## Premises

**Student:** A single determinant need not be an eigenfunction of the Hamiltonian. How can diagonal matrix elements give term energies?

**Lecturer:** Through traces. We start from three premises.

1. Two electrons occupy a shell $nl$ with $l=1$ or $l=2$. Closed shells enter as a fixed, spherically symmetric, spin-independent part of the one-electron operator $h$. Their own energy is a constant that we drop.
2. The Hamiltonian is nonrelativistic, without spin–orbit coupling or external fields:
$$H=h(1)+h(2)+v,\qquad v=\frac{e^2}{4\pi\varepsilon_0 r_{12}}.$$
3. The orbitals $R(r)Y_{lm}(\theta,\phi)$ share one real, normalised radial function. The spherical harmonics are orthonormal, with Condon–Shortley phases. Term energies are the eigenvalues of $H$ restricted to the determinants built from these orbitals.

Write $m^+$ and $m^-$ for the spin orbitals with $m_s=\pm\tfrac12$. Two different spin orbitals $a$ and $b$ form the normalised determinant

$$(a,b)=\frac{a(1)b(2)-b(1)a(2)}{\sqrt2}.$$

It is an eigenfunction of $L_z$ and $S_z$ with quantum numbers $M_L=m+m'$ and $M_S=m_s+m_s'$. By premise 1, the matrix of $h$ within the shell is a number $I$ times the unit matrix. Every state therefore contains the energy $2I$, which we take as the zero.

## The sum rule

**Student:** Determinants with equal $M_L$ and $M_S$ can still mix. You cannot just discard their off-diagonal elements.

**Lecturer:** We keep them. The Hamiltonian commutes with the total $\mathbf L$ and $\mathbf S$. These operators change neither $R$ nor $l$, so they map our space of determinants into itself, and the restricted Hamiltonian commutes with them too.

Its matrix therefore splits into blocks labelled by $(M_L,M_S)$, and its eigenstates can be grouped into terms $^{2S+1}L$. The ladder operators $L_\pm$ and $S_\pm$ connect all states of a term and commute with $H$, so those states share one energy. A term contributes one state to each block with $|M_L|\le L$ and $|M_S|\le S$.

Within a block, the determinants $D$ and the eigenstates are two orthonormal bases, related by a unitary matrix $U$. The trace is cyclic, so $\operatorname{Tr}(U^\dagger HU)=\operatorname{Tr}(HUU^\dagger)=\operatorname{Tr}H$. Hence

$$\boxed{\sum_{D\text{ in block}}\langle D|H|D\rangle=\sum_{\substack{\text{terms with}\\ L\ge|M_L|,\ S\ge|M_S|}}E(^{2S+1}L)}$$

This is Slater's diagonal sum rule.

**Student:** That gives a sum of energies. To separate them you need blocks that add one unknown at a time.

**Lecturer:** Counting the determinants shows that we have them. For $M_S=0$ we count ordered pairs $(m,m')$ with $m+m'=M_L$. For $M_S=1$ the spins are equal, so we count pairs with $m>m'$.

| Shell | $M_S$ | $M_L=4$ | $3$ | $2$ | $1$ | $0$ |
|---|---|---|---|---|---|---|
| $p^2$ | 0 | 0 | 0 | 1 | 2 | 3 |
| $p^2$ | 1 | 0 | 0 | 0 | 1 | 1 |
| $d^2$ | 0 | 1 | 2 | 3 | 4 | 5 |
| $d^2$ | 1 | 0 | 1 | 1 | 2 | 2 |

The $M_S=0$ count includes singlets and triplets. It rises by one at each step down from $M_L=2l$, so there is one term for each $L$ from $2l$ to $0$. The $M_S=1$ count includes just the triplets, and it rises at odd $M_L$.

Thus $p^2$ has $^1D$, $^3P$ and $^1S$, with $5+9+1=15$ states. The $d^2$ terms are $^1G$, $^3F$, $^1D$, $^3P$ and $^1S$, with $9+21+5+9+1=45$ states. No term repeats, so working down in $M_L$ gives each energy by subtraction.

## The matrix elements

**Student:** You still need the diagonal elements, and those are six-dimensional integrals.

**Lecturer:** They factorise. Expanding two determinants gives four integrals, equal in pairs because $v$ is symmetric in the electrons:

$$\langle(a,b)|v|(a',b')\rangle=\langle ab|v|a'b'\rangle-\langle ab|v|b'a'\rangle.$$

On the right, the first label in each bra or ket belongs to electron 1. For the spatial integrals, use the multipole expansion

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\frac{4\pi}{2k+1}\sum_{q=-k}^{k}Y_{kq}(\Omega_1)Y_{kq}^*(\Omega_2),$$

where $r_<$ and $r_>$ are the smaller and larger radius. Define the radial Slater integrals and the real angular coefficients, with $k$ an index rather than a power:

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1dr_2,$$

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{lm}^*\,Y_{k,m-m'}\,Y_{lm'}\,d\Omega.$$

The two azimuthal integrations require $q=m_1-m_3$ and $q=m_4-m_2$. Therefore

$$\langle m_1m_2|v|m_3m_4\rangle=\delta_{m_1+m_2,\,m_3+m_4}\sum_k c^k(m_1,m_3)\,c^k(m_4,m_2)\,F^k.\tag{1}$$

Parity makes $k$ even, and the triangle rule gives $k\le2l$. Orthonormality gives $c^0(m,m')=\delta_{mm'}$.

Because the spin functions are orthogonal, the exchange integral vanishes for opposite spins. A diagonal element is then $J$ for opposite spins and $J-K$ for equal spins, where

$$J(m,m')=\sum_k c^k(m,m)\,c^k(m',m')\,F^k,\qquad K(m,m')=\sum_k\left[c^k(m,m')\right]^2F^k.$$

Since $|Y_{l,-m}|^2=|Y_{lm}|^2$, reversing the sign of either $m$ leaves $J$ unchanged.

## The terms of $p^2$

**Student:** Then show me where the angular numbers come from.

**Lecturer:** Each is a polynomial integral in $z=\cos\theta$. For $l=1$,

$$c^2(0,0)=\int_{-1}^1\frac{3z^2}{2}\,\frac{3z^2-1}{2}\,dz=\frac25.$$

In the same way, $c^2(1,1)=-1/5$, $c^2(1,0)=-c^2(0,-1)=\sqrt3/5$ and $c^2(1,-1)=-\sqrt6/5$. For the $p$ shell, define $F_0=F^0$ and $F_2=F^2/25$. Then

$$J(1,1)=F_0+F_2,\quad J(1,0)=F_0-2F_2,\quad J(0,0)=F_0+4F_2,\quad K(1,0)=3F_2.$$

Block $(2,0)$ consists of $(1^+,1^-)$, and block $(1,1)$ consists of $(1^+,0^+)$. Block $(0,0)$ consists of $(1^+,-1^-)$, $(0^+,0^-)$ and $(-1^+,1^-)$. Their sum rules are

$$\begin{aligned}
E(^1D)&=J(1,1)=F_0+F_2,\\
E(^3P)&=J(1,0)-K(1,0)=F_0-5F_2,\\
E(^1D)+E(^3P)+E(^1S)&=2J(1,1)+J(0,0)=3F_0+6F_2.
\end{aligned}$$

Subtracting the first two from the third gives

$$\boxed{E(^3P)=F_0-5F_2,\qquad E(^1D)=F_0+F_2,\qquad E(^1S)=F_0+10F_2}$$

The integrand of $F^2$ is nonnegative and not identically zero, so $F_2>0$ and $^3P$ lies lowest. Under our three premises the radial function cancels from the ratio of the intervals:

$$\frac{E(^1S)-E(^1D)}{E(^1D)-E(^3P)}=\frac{9F_2}{6F_2}=\frac32.$$

**Student:** I distrust that subtraction. Does diagonalising the whole block give the same energies?

**Lecturer:** Apply equation (1) to the three determinants of block $(0,0)$, in the order listed. Neighbouring ones are coupled by $c^2(1,0)\,c^2(0,-1)F^2=-3F_2$, and the outer two by $[c^2(1,-1)]^2F^2=6F_2$. The block is

$$F_0\,\mathbf 1+F_2\begin{pmatrix}1&-3&6\\-3&4&-3\\6&-3&1\end{pmatrix}.$$

The numerical matrix multiplies the vectors $(1,0,-1)$, $(1,2,1)$ and $(1,-1,1)$ by $-5$, $1$ and $10$. These reproduce the three term energies.

## The terms of $d^2$

**Student:** For $d^2$ there are two triplets, and every block containing $^3P$ also contains $^3F$.

**Lecturer:** So we find $^3F$ first, from a block that excludes $^3P$. The angular integrals for $l=2$ are:

| $(m,m')$ | $(2,2)$ | $(1,1)$ | $(0,0)$ | $(2,1)$ | $(1,0)$ | $(2,-1)$ |
|---|---|---|---|---|---|---|
| $7c^2$ | $-2$ | $1$ | $2$ | $\sqrt6$ | $1$ | $0$ |
| $21c^4$ | $1$ | $-4$ | $6$ | $-\sqrt5$ | $\sqrt{30}$ | $-\sqrt{35}$ |

For the $d$ shell, define $F_0=F^0$, $F_2=F^2/49$ and $F_4=F^4/441$. Products of table entries give

$$\begin{aligned}
J(2,2)&=F_0+4F_2+F_4, & J(2,1)&=F_0-2F_2-4F_4,\\
J(1,1)&=F_0+F_2+16F_4, & J(2,0)&=F_0-4F_2+6F_4,\\
J(0,0)&=F_0+4F_2+36F_4, & J(1,0)&=F_0+2F_2-24F_4,
\end{aligned}$$

$$K(2,1)=6F_2+5F_4,\qquad K(1,0)=F_2+30F_4,\qquad K(2,-1)=35F_4.$$

Adding the diagonal elements in five blocks gives:

| Block | Determinants | Trace | Terms |
|---|---|---|---|
| $(4,0)$ | $(2^+,2^-)$ | $F_0+4F_2+F_4$ | $^1G$ |
| $(3,1)$ | $(2^+,1^+)$ | $F_0-8F_2-9F_4$ | $^3F$ |
| $(1,1)$ | $(2^+,-1^+)$, $(1^+,0^+)$ | $2F_0-F_2-93F_4$ | $^3F$, $^3P$ |
| $(2,0)$ | $(2^+,0^-)$, $(1^+,1^-)$, $(0^+,2^-)$ | $3F_0-7F_2+28F_4$ | $^1G$, $^3F$, $^1D$ |
| $(0,0)$ | $(m^+,-m^-)$, $m=-2,\dots,2$ | $5F_0+14F_2+70F_4$ | all five |

The first two rows give $^1G$ and $^3F$ directly. The third minus the second gives $^3P$, and the fourth minus the first two gives $^1D$. The last row minus these four energies gives $^1S$. With the Racah parameters $A=F_0-49F_4$, $B=F_2-5F_4$ and $C=35F_4$,

$$\begin{aligned}
E(^3F)&=F_0-8F_2-9F_4&&=A-8B,\\
E(^3P)&=F_0+7F_2-84F_4&&=A+7B,\\
E(^1G)&=F_0+4F_2+F_4&&=A+4B+2C,\\
E(^1D)&=F_0-3F_2+36F_4&&=A-3B+2C,\\
E(^1S)&=F_0+14F_2+126F_4&&=A+14B+7C.
\end{aligned}$$

In particular,

$$\boxed{E(^3P)-E(^3F)=15(F_2-5F_4)=15B}$$

**Student:** But $B$ is a difference. Could some radial function make it negative and put $^3P$ lowest?

**Lecturer:** No. The integrand of $F^4$ is that of $F^2$ multiplied by $(r_</r_>)^2\le1$, so $0<F^4\le F^2$. Hence

$$B=\frac{9F^2-5F^4}{441}\ge\frac{4F^2}{441}>0.$$

Since $C$ is positive too, $^3F$ is the lowest $d^2$ term for every radial function allowed by premise 3.

## A model of Ti²⁺ $3d^2$

**Student:** The sum rule does not supply $R$. How do you get a number for Ti²⁺?

**Lecturer:** We model its two $3d$ electrons with one Slater-type function, $R\propto r^2e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius. We take an assumed exponent $\zeta$ = 2, so the resulting energies are the model's.

With $x=2\zeta r/a_0$, the radial probability is $R^2r^2dr=x^6e^{-x}dx/6!$. The two orderings of the radii contribute equally. In terms of the hartree, $E_h=e^2/(4\pi\varepsilon_0a_0)$,

$$F^k=\frac{4\zeta E_h}{(6!)^2}\int_0^\infty dx\,x^{5-k}e^{-x}\int_0^x dy\,y^{6+k}e^{-y}.$$

Put $y=tx$. The integral over $x$ becomes $\int_0^\infty x^{12}e^{-(1+t)x}dx=12!/(1+t)^{13}$, multiplied by $t^{6+k}$. Substituting $u=t/(1+t)$ then leaves a polynomial:

$$F^k=4\zeta E_h\,\frac{12!}{(6!)^2}\int_0^{1/2}u^{6+k}(1-u)^{5-k}\,du.$$

This gives $F^2/(\zeta E_h)$ = 0.1363 and $F^4/(\zeta E_h)$ = 0.08887. For our exponent, $F^2$ = 7.416 eV and $F^4$ = 4.836 eV, so $B$ = 0.0965 eV and $C$ = 0.384 eV.

| Term | Energy above $^3F$ | Model value (eV) |
|---|---|---|
| $^1D$ | $5B+2C$ | 1.25 |
| $^3P$ | $15B$ | 1.45 |
| $^1G$ | $12B+2C$ | 1.93 |
| $^1S$ | $22B+7C$ | 4.81 |

**Student:** A singlet lies below the second triplet. Is that an accident of your exponent?

**Lecturer:** The difference $E(^3P)-E(^1D)=10B-2C$ is positive when $C/B<5$. Both parameters are proportional to $\zeta$, so this radial form gives $C/B$ = 3.98 for any exponent. Changing $\zeta$ rescales all intervals together and preserves the order $^3F<{}^1D<{}^3P<{}^1G<{}^1S$. At the assumed exponent, the two triplets of the Ti²⁺ model are separated by $15B$ = 1.45 eV.

The rising $^1D$ line crosses the flat $^3P$ line at $C/B=5$ in the plot, which shows the $d^2$ term energies above $^3F$, in units of $B$, over the range $0<C/B\le35/4$ permitted by $0<F^4\le F^2$. Our radial form sits to the left of this crossing, at $C/B$ = 3.98 for every $\zeta$. Only a radial function of a different shape could change the order of the excited terms, and $^3F$ stays lowest throughout.

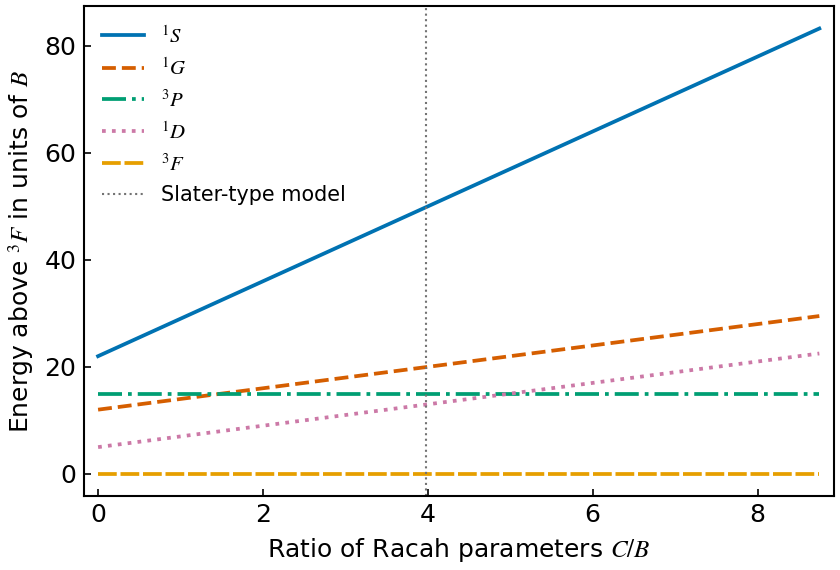

